\section*{The chiral anomaly from spectral flow}

\subsection*{Premises}

The chiral anomaly is the change, in an electric field, of the difference between the numbers of right-moving and left-moving fermions, under a Hamiltonian that has no term turning one kind into the other. We derive it from five premises, in SI units with $h=2\pi\hbar$.

\begin{enumerate}
\item Spinless fermions of charge $q$, of either sign, move on a ring of circumference $L$ with coordinate $z$. They neither interact nor scatter.
\item There are two branches with linear dispersion and velocity $\lambda v$, where $v>0$: right movers (R, $\lambda=+1$) and left movers (L, $\lambda=-1$). Their fields are antiperiodic, $\psi_\lambda(z+L)=-\psi_\lambda(z)$.
\item A uniform vector potential $A(t)$ points along the ring, with $A(0)=0$. The electric field is $E=-dA/dt$ and the enclosed flux is $\Phi=AL$.
\item At $t=0$ the levels of negative energy are filled and those of positive energy are empty. This state is the Dirac sea.
\item Particle numbers are gauge invariant.
\end{enumerate}

The first three premises give the Hamiltonian
\begin{equation}
H(t)=\sum_{\lambda=\pm1}\lambda v\int_0^L dz\,\psi_\lambda^\dagger(z)\left(-i\hbar\partial_z-qA(t)\right)\psi_\lambda(z).
\label{eq:H}
\end{equation}

\subsection*{Step 1. The levels move}

\textbf{Predict.} A uniform $A$ preserves translation symmetry, so plane waves remain eigenfunctions. What, then, does the field change?

\medskip
It changes their energies. Expand the fields as
\begin{equation}
\psi_\lambda(z)=\frac{1}{\sqrt L}\sum_r c_{r\lambda}\,e^{2\pi i rz/L},
\qquad
\{c_{r\lambda},c_{r'\lambda'}^\dagger\}=\delta_{rr'}\delta_{\lambda\lambda'},
\end{equation}
where antiperiodicity requires $r=\pm\frac12,\pm\frac32,\dots$ Acting on a plane wave, $-i\hbar\partial_z-qA$ gives the kinetic momentum $\hbar k_r=hr/L-qA$. Orthogonality of the plane waves then turns Eq.~\eqref{eq:H} into
\begin{equation}
H=\sum_{r,\lambda}\varepsilon_{r\lambda}\,n_{r\lambda},
\qquad
\varepsilon_{r\lambda}=\lambda\hbar vk_r,
\qquad
k_r=\frac{2\pi}{L}(r+\theta),
\label{eq:levels}
\end{equation}
with $n_{r\lambda}=c_{r\lambda}^\dagger c_{r\lambda}$ and the dimensionless flux $\theta=-q\Phi/h$. Differentiating and using $E=-dA/dt$ gives
\begin{equation}
\frac{d\theta}{dt}=\frac{qEL}{h},
\qquad
\hbar\frac{dk_r}{dt}=qE.
\label{eq:flow}
\end{equation}
Each branch is a ladder of spacing $hv/L$. For $qE>0$ the right-moving ladder rises and the left-moving ladder sinks. This motion of the levels is the spectral flow.

\subsection*{Step 2. The occupations stay}

\textbf{Predict.} Must the flux change slowly for each particle to stay on its level?

\medskip
It need not. Number operators of fermion modes commute with one another, and $H(t)$ is a linear combination of them. The Heisenberg equation therefore gives
\begin{equation}
\frac{dn_{r\lambda}}{dt}=\frac{i}{\hbar}\,[H(t),n_{r\lambda}]=0
\label{eq:const}
\end{equation}
for any $A(t)$. By premise 4, the right movers fill the labels $r<0$ and the left movers the labels $r>0$, at $t=0$ and at each later time.

\medskip
\textbf{Predict.} Summing Eq.~\eqref{eq:const} over $r$ seems to show that $N_{\mathrm R}$ and $N_{\mathrm L}$ are separately conserved. Where is the gap in that argument?

\medskip
Each sum is infinite, so it needs a definition, and the definition must respect premise 5. Multiplying the fields by $e^{2\pi iz/L}$ while adding $h/(qL)$ to $A$ is a gauge transformation that preserves the boundary condition. It sends $r\to r+1$ and $\theta\to\theta-1$, and leaves kinetic momenta and energies unchanged. It maps the evolved sea at $\theta=1$ onto a state at $\theta=0$ with one extra right mover and one missing left mover. A count tied to fixed labels $r$ would assign different numbers to these two descriptions of one state. We therefore tie the count to the energy.

\subsection*{Step 3. Count the particles}

Define the number of particles on a branch, relative to half filling of every level, by
\begin{equation}
N_\lambda=\lim_{a\to0^+}\sum_r\left(n_{r\lambda}-\tfrac12\right)e^{-a|\varepsilon_{r\lambda}|/(\hbar v)},
\label{eq:def}
\end{equation}
where $a$ is a cutoff length. The weight is gauge invariant. Adding one particle to any fixed level raises $N_\lambda$ by one, because the weight of that level tends to one.

\medskip
\textbf{Predict.} For the evolved sea, does $N_{\mathrm R}$ jump when a level crosses zero energy, or does it vary continuously with $\theta$?

\medskip
Put $\eta=2\pi a/L$ and first take $|\theta|<\frac12$. The filled right-moving levels have $|r+\theta|=j+\frac12-\theta$ and the empty ones have $|r+\theta|=j+\frac12+\theta$, with $j=0,1,2,\dots$ The geometric series $\sum_j e^{-\eta(j+1/2)}=1/[2\sinh(\eta/2)]$ gives
\begin{equation}
\begin{aligned}
N_{\mathrm R}&=\lim_{\eta\to0^+}\frac12\sum_{j=0}^\infty\left[e^{-\eta(j+1/2-\theta)}-e^{-\eta(j+1/2+\theta)}\right]\\
&=\lim_{\eta\to0^+}\frac{\sinh(\eta\theta)}{2\sinh(\eta/2)}=\theta .
\end{aligned}
\label{eq:count}
\end{equation}
For larger $|\theta|$, finitely many levels have crossed zero, and the absolute value reverses the signs of their exponents. Each such term changes by an amount that vanishes with $\eta$, so the limit is still $\theta$: the count is continuous.

The left movers have the same weights with filled and empty levels interchanged, so $N_{\mathrm L}=-\theta$. Inserting both counts into Eq.~\eqref{eq:flow} gives the anomaly,
\begin{equation}
\boxed{\;\frac{d}{dt}(N_{\mathrm R}-N_{\mathrm L})=\frac{qEL}{\pi\hbar},
\qquad
\frac{d}{dt}(N_{\mathrm R}+N_{\mathrm L})=0.\;}
\label{eq:anomaly}
\end{equation}
The velocity has dropped out. Changing finitely many initial occupations adds constant integers to $N_{\mathrm R}$ and $N_{\mathrm L}$, so Eq.~\eqref{eq:anomaly} holds for those states too.

\subsection*{Step 4. One flux quantum}

\textbf{Predict.} Change the flux by one quantum $h/|q|$, in the direction that raises $\theta$ from $0$ to $1$. By how much does $N_{\mathrm R}-N_{\mathrm L}$ change?

\medskip
It changes by two. Each level has moved to the former place of its neighbour, so the spectrum is restored but the state is not. The filled right-moving level $r=-\frac12$ now lies at $+hv/(2L)$, and the empty left-moving level $r=-\frac12$ lies at $-hv/(2L)$. One flux quantum thus moves one particle from the left branch to the right branch.

\medskip
\textbf{Predict.} In a band of finite depth there is no infinite sea to draw on. Where does the extra right mover come from?

\medskip
Take a ring of $M$ sites with spacing $d=L/M$ and dispersion $\varepsilon=-2J\cos(kd)$, $J>0$, with the same wave numbers $k_r$. Fill the $2N_0$ levels with $|r|<N_0$, where $N_0\ge1$ and $2N_0+1<M$. For $|kd|<\pi$ the velocity $(2Jd/\hbar)\sin(kd)$ has the sign of $k$, so $N_0$ particles move each way. At $\theta=1$ the occupied values of $r+\theta$ run from $-N_0+\frac32$ to $N_0+\frac12$. Now $N_0+1$ particles move right and $N_0-1$ move left. One particle has passed through the band bottom at $k=0$, where the two branches join.

\subsection*{Step 5. Current and conductance}

A particle of velocity $\lambda v$ passes a given point $v/L$ times per unit time. The current along $+z$ is therefore
\begin{equation}
I=\frac{qv}{L}\,(N_{\mathrm R}-N_{\mathrm L})=\frac{2qv}{L}\,\theta .
\label{eq:current}
\end{equation}

\textbf{Predict.} Does the work done by the field match the energy of the particles and holes that it creates?

\medskip
Raise $\theta$ from zero to a positive integer $m$. The power is $IEL$, and Eq.~\eqref{eq:flow} gives $EL\,dt=(h/q)\,d\theta$. The final state has $m$ particles and $m$ holes, with excitation energies $(j+\frac12)hv/L$ for $j=0,\dots,m-1$. The work and the excitation energy agree:
\begin{equation}
\int IEL\,dt=\frac{2hv}{L}\int_0^m\theta\,d\theta=\frac{hv}{L}\,m^2
=\frac{2hv}{L}\sum_{j=0}^{m-1}\left(j+\tfrac12\right).
\end{equation}

Define the Fermi edge of each branch as the energy midway between its highest filled and lowest empty level. By Eq.~\eqref{eq:levels}, the edges are $\mu_{\mathrm R}=hv\theta/L$ and $\mu_{\mathrm L}=-hv\theta/L$, and Eq.~\eqref{eq:current} becomes
\begin{equation}
I=\frac{q}{h}\,(\mu_{\mathrm R}-\mu_{\mathrm L}).
\label{eq:edges}
\end{equation}

\textbf{Predict.} Open the ring into a ballistic channel between two reservoirs. Does its conductance depend on $v$ or $L$?

\medskip
For this step, take a channel at uniform potential, in the limit where sums over levels become integrals. The reservoirs share one temperature and absorb arriving particles without reflection. The one at $z=0$ fills the right movers with the Fermi function $f(\varepsilon-\mu_{\mathrm R})$, and the one at $z=L$ fills the left movers with $f(\varepsilon-\mu_{\mathrm L})$. If the first is at a voltage $V$ above the second, then $\mu_{\mathrm R}-\mu_{\mathrm L}=qV$. Each branch has $L/(hv)$ levels per unit energy, so
\begin{equation}
I=\frac{qv}{L}\,\frac{L}{hv}\int_{-\infty}^{\infty}\left[f(\varepsilon-\mu_{\mathrm R})-f(\varepsilon-\mu_{\mathrm L})\right]d\varepsilon .
\end{equation}
The integral vanishes for $\mu_{\mathrm R}=\mu_{\mathrm L}$, and its derivative with respect to $\mu_{\mathrm R}$ is $f(-\infty)-f(\infty)=1$. It thus equals $\mu_{\mathrm R}-\mu_{\mathrm L}$, which reproduces Eq.~\eqref{eq:edges}. For electrons, $q=-e$, one channel has the conductance
\begin{equation}
G=\frac{I}{V}=\frac{q^2}{h}=\frac{e^2}{h},
\label{eq:G}
\end{equation}
independent of $v$ and $L$.

\subsection*{Step 6. Weyl fermions in a magnetic field}

Now take two uncoupled Weyl nodes in three dimensions, with chirality $\chi=\pm1$ defined by
\begin{equation}
H_\chi=\chi v\,\boldsymbol\sigma\cdot\boldsymbol\Pi,
\qquad
\boldsymbol\Pi=-i\hbar\nabla-q\mathbf A,
\qquad
\mathbf A=(0,\,Bx,\,A(t)).
\end{equation}
Here $\boldsymbol\sigma$ are the Pauli matrices, and momentum is measured from the node. The fields $E$ and $B$ both lie along $z$, with $B$ constant and nonzero. We keep the ring geometry along $z$, the absence of interactions and scattering, the initial sea and the energy-weighted count. The cross-section $S=L_xL_y$ is periodic up to a gauge transformation and carries a whole number of flux quanta.

\medskip
\textbf{Predict.} The magnetic field quantises the transverse motion. Which of the resulting bands can carry levels through zero energy?

\medskip
The transverse momenta obey $[\Pi_x,\Pi_y]=i\hbar qB$. With $s=\operatorname{sgn}(qB)$ and $\ell=\sqrt{\hbar/|qB|}$, the operator $b=\ell(\Pi_x+is\Pi_y)/(\sqrt2\,\hbar)$ satisfies $[b,b^\dagger]=1$. Writing $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, we find at kinetic wave number $k$ along $z$
\begin{equation}
H_\chi=\chi\hbar v\left[k\sigma_z+\frac{\sqrt2}{\ell}\left(\sigma_s\,b^\dagger+\sigma_{-s}\,b\right)\right].
\end{equation}
Label states $|\nu,\sigma\rangle$ by the eigenvalues of $b^\dagger b$ and $\sigma_z$. Both transverse terms annihilate $|0,s\rangle$, so this lowest Landau level has
\begin{equation}
\varepsilon_0=\chi s\,\hbar vk .
\label{eq:LLL}
\end{equation}
It is a branch of Eq.~\eqref{eq:levels} with $\lambda=\chi s$. The remaining states form pairs $|\nu,s\rangle$, $|\nu-1,-s\rangle$ with $\nu\ge1$, on which the Hamiltonian and its eigenvalues are
\begin{equation}
\chi\hbar v\begin{pmatrix}sk&\sqrt{2\nu}/\ell\\ \sqrt{2\nu}/\ell&-sk\end{pmatrix},
\qquad
\varepsilon_{\nu,\pm}=\pm\hbar v\sqrt{k^2+\frac{2\nu}{\ell^2}} .
\end{equation}
These bands stay at least $\Delta=\sqrt2\,\hbar v/\ell$ away from zero energy.

The electric field changes $k$ without coupling different pairs, so each pair keeps the one particle it had in the sea. Its two levels have equal $|\varepsilon|$ and hence equal weights in Eq.~\eqref{eq:def}. Their contributions cancel, even if the particle is excited from the lower level to the upper one. The whole anomaly comes from Eq.~\eqref{eq:LLL}.

Which way does each node carry its levels through zero energy as the electric field shifts $k$? The figure shows the bands with $\nu=0$ and $\nu=1$ for electrons ($s=-1$) at $B=5.17$ T and an assumed velocity $v$ of 300 nm/ps, with $k$ measured from each node. The lowest Landau levels of the two nodes cross zero with opposite slopes, so the levels of one rise while those of the other sink; the bands $\varepsilon_{1,\pm}$, the same for both nodes, come no closer to zero than $\Delta=24.7$ meV.

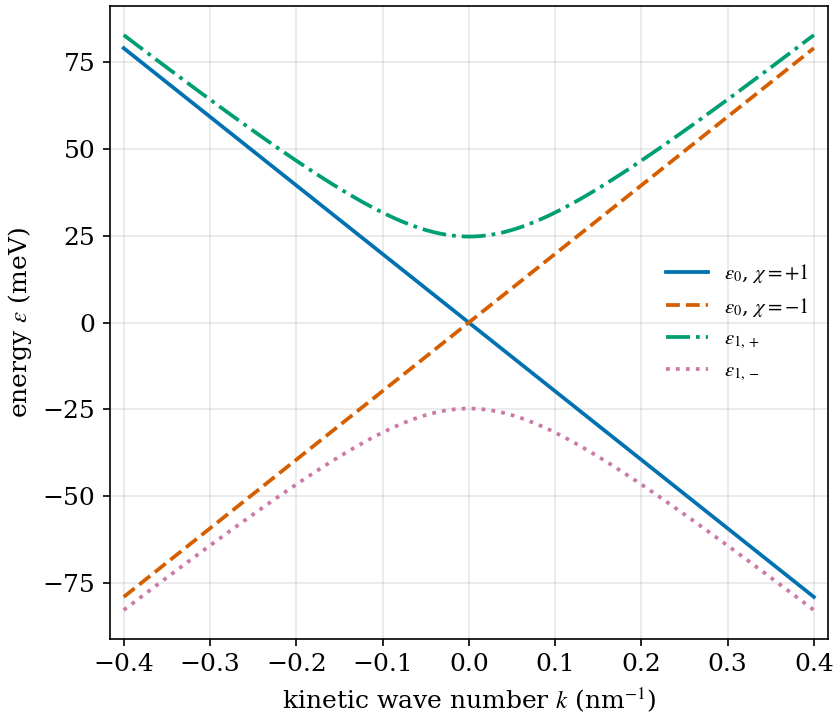

\subsection*{Step 7. Count the channels}

\textbf{Predict.} How many copies of the one-dimensional problem are there, and does the sign of $q$ survive in the result?

\medskip
A state of canonical momentum $p_y$ is centred at $x=p_y/(qB)$. The allowed $p_y$ are spaced by $h/L_y$, so the centres are spaced by $h/(|qB|L_y)$. The width $L_x$ then holds
\begin{equation}
D=\frac{|qB|S}{h}
\end{equation}
copies. Each contributes $\lambda\theta=\chi s\theta$, so node $\chi$ holds $N_\chi=\chi sD\theta$. Use Eq.~\eqref{eq:flow} and $s|qB|=qB$. The chiral density $n_5=(N_{\chi=+1}-N_{\chi=-1})/(SL)$ then obeys
\begin{equation}
\boxed{\;\frac{dn_5}{dt}=\frac{2sD}{SL}\,\frac{qEL}{h}=\frac{q^2EB}{2\pi^2\hbar^2},\;}
\label{eq:weyl}
\end{equation}
for either sign of $q$, while the total number is conserved.

Between the reservoirs of Step 5, at zero temperature and with both electrochemical potentials between $-\Delta$ and $\Delta$, the bands with $\nu\ge1$ are full or empty and carry no current. The $D$ channels of the lowest Landau level add, giving $G=Dq^2/h$.

\subsection*{Numerical illustration}

Consider electrons in a model Weyl semimetal with one pair of nodes and an assumed velocity $v$ of 300 nm/ps; the results are those of this model. The sample has a length of 2 $\mu$m, closed periodically, and a square cross-section of side 200 nm. A magnetic field along $+z$ threads it with 50 flux quanta, so $B$ is 5.17 T. The magnetic length $\ell$ is 11.3 nm and $\Delta$ is 24.7 meV. An electric field of 10 V/cm acts parallel to $B$ until $|\theta|$ reaches 5.

\medskip
\textbf{Predict.} Which node gains electrons, and how many?

\medskip
Since $q=-e$, we have $s=-1$ and $\theta$ decreases. The node $\chi=+1$ carries the left movers, whose levels rise, so it gains. One flux quantum passes in the time $h/(eEL)$, which is 2.07 ps, and moves one electron in each of the 50 channels.

The pulse lasts 10.3 ps and transfers 250 electrons, making the difference between the nodes 500. Equation~\eqref{eq:weyl} gives a rate of 604 $\mu\mathrm{m}^{-3}\,\mathrm{ps}^{-1}$, which, multiplied by the volume and the duration, yields the same difference. The Fermi edges of the lowest Landau level end 3.10 meV above and below zero, inside the interval from $-\Delta$ to $\Delta$. Opened and placed between reflectionless reservoirs at zero temperature, with electrochemical potentials in that interval, the same sample has the resistance $h/(De^2)$, which is 516 $\Omega$.